## Appendix: Output charge and stored energy of a superjunction, limits and scaling

### Model and conventions

Alternating n and p pillars have equal width $d$, equal doping $N$, length $L\gg d$ and permittivity $\varepsilon$. The gate is tied to the source, and gate capacitances and pillar ends are left out. Charge $Q$, capacitance $C=dQ/dV$ and energy $E=\int_0^V V'\,dQ(V')$ are counted from drain bias $V=0$, per chip area normal to the pillars. Dopants are fully ionised and depletion edges are abrupt.

Each sidewall junction depletes a width $w$ on both sides, so $V+V_{bi}=qNw^2/\varepsilon$, with $V_{bi}$ the built-in voltage. Depletion from both sidewalls fills a pillar at $w=d/2$, hence

$$V_t=\frac{qNd^2}{4\varepsilon},\qquad V_p=V_t-V_{bi}.$$

There is one junction per width $d$, so the depleted donor charge per area is $qNwL/d$, which reaches $Q_0=qNL/2$ at pinch-off. Above $V_p$ the model places all further charge at the two pillar ends, a distance $L$ apart. Therefore

$$C=\frac{\varepsilon L}{d^2}\sqrt{\frac{V_t}{V+V_{bi}}}\quad(V<V_p),\qquad C=\frac{\varepsilon}{L}\quad(V>V_p),$$

and $C$ drops at $V_p$ by the factor $(L/d)^2$.

### Dimensional analysis

The six quantities $V,V_{bi},qN,\varepsilon,d,L$ involve three independent dimensions (charge, voltage, length), which leaves three groups:

$$v=\frac{V}{V_t},\qquad b=\frac{V_{bi}}{V_t},\qquad \lambda=\frac{L}{d}.$$

Integrating $C$ for $v\le 1-b$ gives the lateral stage,

$$\frac{Q}{Q_0}=\sqrt{v+b}-\sqrt b,\qquad \frac{E}{Q_0V_t}=\frac{(v+b)^{3/2}}{3}-b\sqrt{v+b}+\frac{2b^{3/2}}{3}.$$

For $v\ge 1-b$ the vertical stage adds to the values at pinch-off:

$$Q=Q_0(1-\sqrt b)+\frac{\varepsilon(V-V_p)}{L},$$

$$E=\frac{Q_0V_t}{3}\,g(b)+\frac{\varepsilon(V^2-V_p^2)}{2L},\qquad g=1-3b+2b^{3/2}.$$

### Bias

**Small, $v\ll b$.** Expansion in $v/b$ gives
$$\frac{Q}{Q_0}\simeq\frac{v}{2\sqrt b}\Bigl(1-\frac{v}{4b}\Bigr),\qquad \frac{E}{Q_0V_t}\simeq\frac{v^2}{4\sqrt b}\Bigl(1-\frac{v}{3b}\Bigr).$$

**Intermediate, $b\ll v<1-b$.** Here
$$\frac{Q}{Q_0}\simeq\sqrt v-\sqrt b,\qquad \frac{E}{Q_0V_t}\simeq\frac{v^{3/2}}{3}\Bigl(1-\frac{3b}{2v}\Bigr).$$
The leading terms of the two regimes meet at $V=4V_{bi}$ for charge and at $V=16V_{bi}/9$ for energy.

**Large.** As $V\to\infty$, $Q\to\varepsilon V/L$ and $E\to\varepsilon V^2/(2L)$, each with a constant correction given by the remaining terms above. The vertical and lateral contributions are equal at

$$V_Q=V_t\bigl[1-b+2\lambda^2(1-\sqrt b)\bigr],\qquad V_E=V_t\sqrt{(1-b)^2+\tfrac43\lambda^2 g}.$$

For $b\to0$ and large $\lambda$, $V_E\simeq(2\lambda/\sqrt3)V_t\,[1+3/(8\lambda^2)]$, whereas $V_Q=2\lambda^2V_t\,[1+1/(2\lambda^2)]$. Between them most of the charge is lateral and most of the energy is vertical.

### Built-in voltage

For $b\ll1$ the lateral charge falls by the fraction $\sqrt b$, but the lateral energy $Q_0V_tg/3$ falls by $3b$. At $b=1/4$ both are half their $b=0$ values. Near $b=1$, with $\delta=1-\sqrt b$, they vanish as $Q_0\delta$ and $Q_0V_t\delta^2(1-2\delta/3)$.

### Doping, width and length

**Doping.** At fixed $V$, $V_{bi}$, $d$ and $L$, pinch-off occurs between zero bias and $V$ for $N_1<N<N_2$, where
$$N_1=\frac{4\varepsilon V_{bi}}{qd^2},\qquad N_2=\frac{4\varepsilon(V+V_{bi})}{qd^2}.$$
For $b\ll1$ inside this window, lateral charge scales as $N$ and lateral energy as $N^2$. Above $N_2$ both scale as $\sqrt N$.

**Width.** At fixed dose $\sigma=Nd$ and $b\ll1$, the lateral charge $q\sigma L/(2d)$ grows as pillars narrow, while the lateral energy $q^2\sigma^2L/(24\varepsilon)$ does not depend on $d$. Since $b\propto1/d$, the corrections grow until $b=1$ at $d_1=4\varepsilon V_{bi}/(q\sigma)$.

**Length.** Above pinch-off the lateral energy scales as $L$ and the vertical energy as $1/L$. Their sum is smallest where they are equal, at length $L_*$; this is the condition $V=V_E$.

### Numbers for a 1200 V 4H-SiC model

The assumed parameters are $N=$ 10¹⁷ cm$^{-3}$, $d=$ 1 µm, $L=$ 10 µm, relative permittivity 10 and $V_{bi}=$ 3 V. With both Fermi levels inside the gap, $qV_{bi}<E_g$. The compiled gap of 3.26 eV (Deguchi 2016) then limits $\sqrt b$ to below 0.268 in this model; the assumed $V_{bi}$ gives 0.258.

| Quantity | Value |
|---|---|
| $V_t$, $V_p$ | 45.2 V, 42.2 V |
| $C$ just below and above $V_p$ | 885 and 8.85 µF/m² |
| Lateral and vertical charge | 59.5 and 10.3 mC/m² |
| Lateral and vertical energy | 1.01 and 6.37 J/m² |
| $V_E$, $V_Q$ | 479 V, 6760 V |
| $N_1$, $N_2$ | 6.63 × 10¹⁵ cm$^{-3}$, 2.66 × 10¹⁸ cm$^{-3}$ |
| $d_1$ at fixed dose | 66.3 nm |
| $L_*$ | 25.1 µm |

The bias lies between $V_E$ and $V_Q$. The lateral stage therefore holds 85.3 % of the charge but 13.7 % of the energy. In this model, a lower pillar doping at fixed $d$ and $L$ mainly reduces $Q$, while $E$ is set mainly by $\varepsilon V^2/(2L)$.

Drain bias $V$ is varied above pinch-off in the plot of the lateral shares of charge and energy, with $N=$ 10¹⁷ cm$^{-3}$, $d=$ 1 µm, $L=$ 10 µm, relative permittivity 10 and $V_{bi}=$ 3 V held fixed. The energy share falls to one half at $V_E=$ 479 V, the charge share only at $V_Q=$ 6760 V. Between these two biases the charge is mostly lateral and the energy mostly vertical.

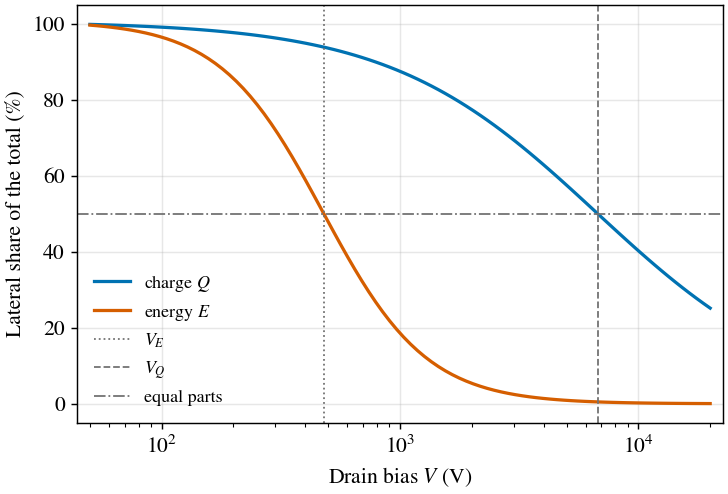

